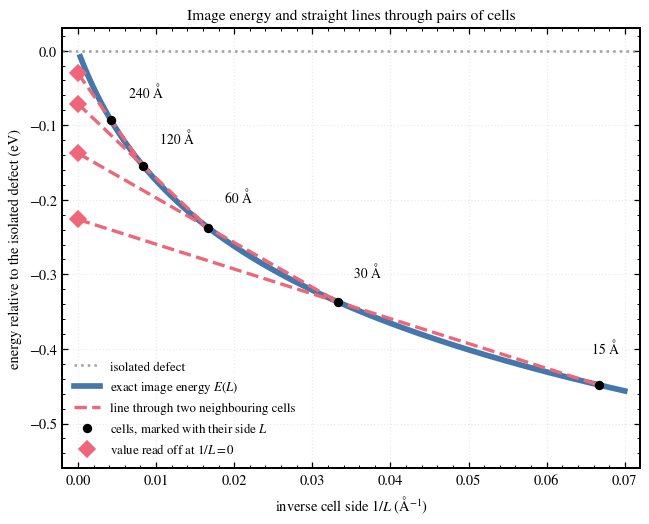

The blue curve is the image energy $E(L)$ of a point charge repeated on a square lattice of side $L$. The charges sit in a free-standing polarizable sheet of zero thickness and screening length 40 Å, with a neutralizing background in the sheet. A straight line through two cells, $L_1<L_2$, meets the axis $1/L=0$ at

$$b=\frac{L_2E_2-L_1E_1}{L_2-L_1}=\frac{1}{L_2-L_1}\int_{L_1}^{L_2} I(L)\,dL,\qquad I(L)=\frac{d(LE)}{dL}.$$

The integrand has a place on the figure: $I(L)$ is the height at which the *tangent* at $L$ meets that same axis. Lay a ruler along the curve at the 15 Å dot and roll it to the 30 Å dot, so that $L$ grows at a steady rate. The ruler's end on the axis starts below the lowest diamond and climbs past it. The diamond marks its average height on the way.

Averages over adjoining intervals can be combined, so the diamonds also predict lines that are not drawn. Take the line through the 15 and 60 Å cells. Its interval consists of 15 Å belonging to the lowest diamond and 30 Å belonging to the next one up. Read off these two heights and weight them one to two: the new line must end near $-0.17$ eV. A ruler through the two dots confirms it. On the axis, it cuts the gap between the diamonds one third of the way down from the upper one.

The picture also settles the sign. The curve bends upward throughout, so each tangent runs beneath it, and the curve itself reaches zero at the axis. Every tangent therefore ends below zero, and so does every average of tangents. In this model, no choice of two square cells makes the line land on the isolated defect. Larger cells bring the diamonds closer to zero because $LE$ is then more nearly constant, which is what a pure $1/L$ law would require.